# Diffusion smoothing of mask-edge roughness

A boron dose placed through a rough resist window starts with the roughness of the resist edge. During drive-in the boron spreads along that edge as well as across it, so the lateral junction ends up smoother than the mask. We derive the smoothing first by adding point sources and then by following the motion of the concentration contours.

## Model and conventions

Silicon fills the half-space $y>0$, with $y$ the depth. The coordinate $z$ runs along the mean mask edge and $x$ runs across it. The window is the region $x<h(z)$, where the edge displacement $h$ is smooth and bounded. Positive $x$ points under the mask.

The premises are these:

1. At $t=0$ the boron lies in a sheet of zero thickness at the surface. The dose per unit area is $Q$ inside the window and zero outside.
2. During drive-in no boron crosses the surface, either in the window or beside it.
3. The diffusivity $D$ is isotropic and independent of position, concentration and time.
4. The junction is the surface on which the boron concentration $C$ equals a uniform donor concentration $C_B$.

With subscripts $x,y,z,t$ denoting partial derivatives, the problem is

$$C_t=D\,(C_{xx}+C_{yy}+C_{zz}),\qquad C_y=0\ \text{ at } y=0. \tag{1}$$

We define the diffusion length, a normalized Gaussian of width $w$, and an edge profile:

$$L=2\sqrt{Dt},\qquad g_w(s)=\frac{e^{-s^2/w^2}}{\sqrt{\pi}\,w},\qquad F(x)=\tfrac12\,\mathrm{erfc}\!\left(\frac{x}{L}\right).$$

At a chosen depth, $x_0$ is the junction position for a straight edge, $h=0$. For a rough edge the junction lies at $x_0+\eta(z)$.

A random edge is taken to be stationary, with zero mean and correlation function

$$R(s)=\langle h(z)\,h(z+s)\rangle=\sigma^2e^{-s^2/b^2}. \tag{2}$$

Angle brackets denote an ensemble average. Here $\sigma$ is the rms displacement of a single edge, and $b$ is the distance at which the correlation falls to $1/e$ of its peak.

## The result

To first order in $h$, each sinusoidal component of the edge reaches the junction with unchanged phase and reduced amplitude:

$$h=a\cos qz\quad\Longrightarrow\quad \eta=a\,T(q)\cos qz,\qquad T(q)=e^{-q^2Dt}. \tag{3}$$

For the correlation (2), the junction has rms roughness $\sigma_J$ and correlation length $b_J$ given by

$$\frac{\sigma_J}{\sigma}=\left(1+\frac{8Dt}{b^2}\right)^{-1/4},\qquad b_J=\sqrt{b^2+8Dt}. \tag{4}$$

## Derivation 1: adding point sources

### The concentration field

In an unbounded solid, a unit point source at the origin spreads as $g_L(x)\,g_L(y)\,g_L(z)$. This function is even in $y$, so it carries no flux through $y=0$. Doubling it puts the whole unit amount into $y>0$. A surface element at $(x',z')$ inside the window therefore contributes

$$dC=2Q\,g_L(x-x')\,g_L(y)\,g_L(z-z')\,dx'\,dz'.$$

Equation (1) is linear, so the contributions add. The depth factor is common to all of them, which gives $C=V(y,t)\,u(x,z,t)$ with

$$V=2Q\,g_L(y)=\frac{Q}{\sqrt{\pi Dt}}\,e^{-y^2/L^2}. \tag{5}$$

At each $z'$ the sources extend from $x'=-\infty$ to $x'=h(z')$, and

$$\int_{-\infty}^{h}g_L(x-x')\,dx'=F(x-h).$$

The lateral factor is then

$$u(x,z,t)=\int_{-\infty}^{\infty}g_L(z-z')\,F\big(x-h(z')\big)\,dz'. \tag{6}$$

No expansion has been made so far. Equation (6) is a weighted average of erfc profiles, each shifted by the edge displacement at its own position.

### Locating the junction

Write an overbar for the average over $z'$ with weight $g_L(z-z')$. The straight-edge junction satisfies

$$F(x_0)=\frac{C_B}{V(y,t)}, \tag{7}$$

which has one solution at each depth where $V>C_B$. The rough-edge junction at the same depth has the same value of $u$:

$$\overline{F(x_0+\eta-h)}=F(x_0).$$

Here $\eta=\eta(z)$ is a constant in the average, while $h=h(z')$ varies. Expanding about $x_0$ through second order gives

$$F'(x_0)\,\big(\eta-\bar h\big)+\tfrac12F''(x_0)\,\overline{(\eta-h)^2}=0. \tag{8}$$

The slope $F'=-g_L$ is nonzero, so at first order it cancels:

$$\eta(z)=\bar h(z)=\int_{-\infty}^{\infty}g_L(z-z')\,h(z')\,dz'. \tag{9}$$

The junction is the mask edge convolved with a Gaussian. For $h=a\cos qz$, put $z'=z+s$. The part odd in $s$ integrates to zero, and the even part contains

$$\int_{-\infty}^{\infty}g_L(s)\cos qs\,ds=e^{-q^2L^2/4}=e^{-q^2Dt}.$$

This proves (3).

### Roughness in real space

Multiplying (9) at two points a distance $s$ apart and averaging gives the junction correlation

$$R_J(s)=\iint g_L(s_1)\,g_L(s_2)\,R(s+s_1-s_2)\,ds_1\,ds_2.$$

Because $g_L$ is even, this is the double convolution $g_L*g_L*R$. Completing the square in the convolution integral shows that squared widths add:

$$g_w*g_v=g_{\sqrt{w^2+v^2}}.$$

Equation (2) can be written $R=\sqrt{\pi}\,b\,\sigma^2g_b$. The squared width of $R_J$ is therefore $b_J^2=b^2+2L^2=b^2+8Dt$, and

$$R_J(s)=\sigma^2\,\frac{b}{b_J}\,e^{-s^2/b_J^2}. \tag{10}$$

At $s=0$ this gives $\sigma_J^2=\sigma^2b/b_J$, whose square root is (4).

### The second-order term

The edge profile obeys $F''/F'=-2x/L^2$. Inserting $\eta=\bar h$ into the quadratic term of (8) gives

$$\eta=\bar h+\frac{x_0}{L^2}\left(\overline{h^2}-\bar h^{\,2}\right)+O(h^3). \tag{11}$$

The bracket is a local variance and cannot be negative. For $x_0>0$, roughness thus moves the mean junction farther under the mask, by

$$\langle\eta\rangle=\frac{x_0}{L^2}\left(\sigma^2-\sigma_J^2\right) \tag{12}$$

at this order. Higher derivatives of $F$, divided by $F'$, are polynomials in $x_0/L^2$ and $1/L^2$. The expansion parameters are therefore $|h|/L$ and $|h\,x_0|/L^2$.

## Derivation 2: following the contours

This route uses no point-source solution for the lateral spreading. It makes the position of a contour the unknown and finds the equation of motion of that position.

### Separating the depth

A product $C=V(y,t)\,u(x,z,t)$ solves (1) if

$$V_t=DV_{yy},\qquad u_t=D\,(u_{xx}+u_{zz}), \tag{13}$$

with $V_y=0$ at the surface. The initial condition is met if $V$ starts as a surface sheet of dose $Q$, and $u$ starts as 1 inside the window and 0 outside. At a given depth and time the junction is the contour $u=c$ with $c=C_B/V$. We can therefore study all contours $0<c<1$ without knowing the form of $V$.

The derivative $u_x$ obeys the same diffusion equation as $u$ and starts as a negative line source on the edge. By the maximum principle, $u_x<0$ for $t>0$. Each contour is thus a single-valued curve $x=X(c,z,t)$.

### The equation of motion

Differentiating the identity $u(X(c,z,t),z,t)=c$ with respect to $c$, $z$ and $t$ gives

$$u_x=\frac{1}{X_c},\qquad u_z=-\frac{X_z}{X_c},\qquad u_t=-\frac{X_t}{X_c}.$$

In the new variables, $\partial_x$ becomes $X_c^{-1}\partial_c$, and $\partial_z$ at fixed $x$ becomes $\partial_z-(X_z/X_c)\,\partial_c$. The second derivatives are

$$u_{xx}=-\frac{X_{cc}}{X_c^3},\qquad u_{zz}=-\frac{X_{zz}}{X_c}+\frac{2X_zX_{cz}}{X_c^2}-\frac{X_z^2X_{cc}}{X_c^3}.$$

Substituting into (13) and multiplying by $-X_c$ gives

$$X_t=D\left[X_{zz}-\frac{2X_zX_{cz}}{X_c}+\big(1+X_z^2\big)\frac{X_{cc}}{X_c^2}\right]. \tag{14}$$

The initial step places every contour on the mask edge, so $X(c,z,0)=h(z)$ for all $c$.

### The straight edge

For $h=0$, try $X=X^0=L\,\xi(c)$. Since $dL/dt=2D/L$, equation (14) reduces to $\xi''/\xi'^2=2\xi$. For the inverse function $c(\xi)$ this reads

$$\frac{d^2c}{d\xi^2}=-2\xi\,\frac{dc}{d\xi}.$$

Hence $dc/d\xi$ is proportional to $e^{-\xi^2}$. The limits $c\to1$ far inside the window and $c\to0$ far under the mask fix $c=\tfrac12\,\mathrm{erfc}\,\xi$.

### The rough edge

Put $X=X^0+\eta(c,z,t)$ and keep terms linear in $\eta$. The products $X_zX_{cz}$ and $X_z^2$ are quadratic and drop out, leaving

$$\eta_t=D\left[\eta_{zz}+\frac{\eta_{cc}}{(X^0_c)^2}-\frac{2X^0_{cc}\,\eta_c}{(X^0_c)^3}\right],\qquad \eta(c,z,0)=h(z). \tag{15}$$

The initial value does not depend on $c$, and the last two terms vanish for any function that does not depend on $c$. Problem (15) is therefore solved by a displacement common to all contours, obeying

$$\eta_t=D\,\eta_{zz}. \tag{16}$$

The contour displacement itself diffuses along the edge, with the diffusivity of the dopant. For $\eta=A(t)\cos qz$, equation (16) gives $dA/dt=-Dq^2A$. With $A(0)=a$, the amplitude is $a\,e^{-q^2Dt}$, which proves (3) again.

### Roughness from the spectrum

Define the two-sided power spectrum by $S(q)=\int R(s)\,e^{-iqs}\,ds$, with both $s$ and $q$ running over the whole real line. For (2),

$$S(q)=\sqrt{\pi}\,\sigma^2b\,e^{-q^2b^2/4}.$$

Each amplitude is multiplied by $T$, so the spectrum is multiplied by $T^2$:

$$S_J(q)=\sqrt{\pi}\,\sigma^2b\,e^{-q^2(b^2+8Dt)/4}. \tag{17}$$

This is the spectrum of a Gaussian correlation with squared length $b^2+8Dt$. By the Wiener–Khinchin theorem the variance is

$$\sigma_J^2=\int_{-\infty}^{\infty}S_J(q)\,\frac{dq}{2\pi}=\frac{\sigma^2b}{\sqrt{b^2+8Dt}},$$

which proves (4) again.

## What each route assumes

**Both routes** use the four premises of the model. The fixed dose and the closed surface allow the depth factor to separate, and the constant $D$ makes (1) linear. Equation (3) needs no statistical premise. Equation (4) needs stationarity and the correlation (2), but no assumption about the probability distribution of $h$.

**The point-source route** assumes superposition and uses the Gaussian kernel of a uniform half-space. It reaches (6) for any edge amplitude. Its one approximation is the Taylor expansion at the final time, which is valid when

$$|h|\ll L,\qquad |h\,x_0|\ll L^2.$$

The second condition is the stricter one for a junction far out in the tail, where $x_0>L$. The slope of the edge does not enter the expansion.

**The contour route** assumes smooth, single-valued contours and takes the solution of the linearized problem (15) to be unique. It treats the contour slope as small throughout the anneal. The contours start on the mask edge, so this requires $qa\ll1$ for a sinusoid. The first route shows that this slope condition can be dropped from the final result when its own two conditions hold.

In both routes the erfc profile keeps its height and shape at first order and is displaced sideways: $u=F(x-\eta)$. The factor $T$ multiplies the displacement. Dose, background doping and depth set $x_0$ through (7), but they do not enter $T$.

## A model boron junction

Take a model with an assumed diffusivity of 10⁻¹⁵ cm²/s, an assumed dose of 10¹³ cm⁻² and an assumed donor concentration of 10¹⁷ cm⁻³. The resist edge has an assumed rms roughness of 1.5 nm and an assumed correlation length of 20 nm. All the numbers below are results of this model.

A drive-in of 1000 s gives a diffusion length of 20 nm and a surface concentration of 5.64 × 10¹⁸ cm⁻³ far inside the window. By (7), the junction meets the surface 29.7 nm under the mask. The expansion parameters are $\sigma/L$ = 0.075 and $\sigma x_0/L^2$ = 0.11.

Equation (3), with wavelength $\lambda=2\pi/q$, gives these transfer factors:

| Wavelength (nm) | Amplitude fraction $T$ |
|---|---|
| 50 | 0.206 |
| 100 | 0.674 |
| 200 | 0.906 |
| 500 | 0.984 |

Half the amplitude survives at $\lambda=2\pi\sqrt{Dt/\ln2}$, which is 75.5 nm here.

Drive-ins of 1000 s, 3000 s and 7500 s are compared in the plot, which shows the transfer factor $T$ of (3) against wavelength at a fixed diffusivity of 10⁻¹⁵ cm²/s. In each case short ripples of the mask edge are erased, while long ones reach the junction almost unchanged. A longer drive-in keeps the shape of the curve on the logarithmic axis and moves the half-amplitude wavelength up in proportion to $\sqrt{t}$.

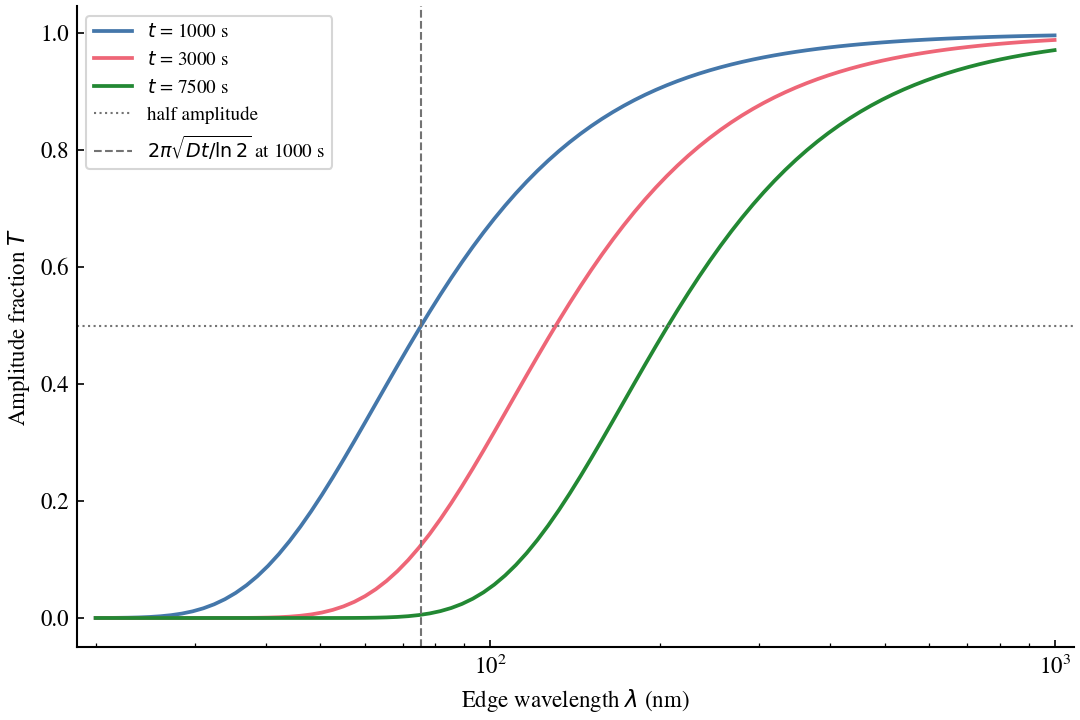

To check the expansion, take a sinusoidal edge of amplitude 2 nm and wavelength 100 nm. Solving the unexpanded equation (6) numerically for the surface junction gives a half peak-to-peak excursion of 1.345 nm, against 1.348 nm from (3). At both crest and trough, (11) predicts an outward shift of $x_0a^2(1-T^2)^2/(2L^2)$, or 0.044 nm. The numerical solution puts the midpoint of crest and trough 0.044 nm beyond $x_0$.

For the random edge, (12) gives a mean outward shift of 0.071 nm. Equation (4) shows that halving the rms roughness requires $Dt=15b^2/8$, which is the last row of the following table.

| Time (s) | Surface $x_0$ (nm) | $\sigma_J/\sigma$ | $\sigma_J$ (nm) | $b_J$ (nm) |
|---|---|---|---|---|
| 1000 | 29.7 | 0.760 | 1.14 | 34.6 |
| 3000 | 45.8 | 0.615 | 0.922 | 52.9 |
| 7500 | 64.3 | 0.500 | 0.750 | 80 |

Between the first and last rows, the reach of the junction under the mask more than doubles.

The loss of rms roughness is tied to the gain in correlation length, since (10) gives $\sigma_J^2b_J=\sigma^2b$. For a device of width $W$ along the edge, the junction position averaged over that width has variance

$$\frac{2}{W^2}\int_0^W(W-s)\,R_J(s)\,ds\;\simeq\;\frac{\sqrt{\pi}\,\sigma^2b}{W}\qquad(W\gg b_J).$$

This limit does not contain $Dt$. To first order in $h$, drive-in reduces the local roughness of the junction while leaving the scatter of its average position across a wide device at the value set by the mask.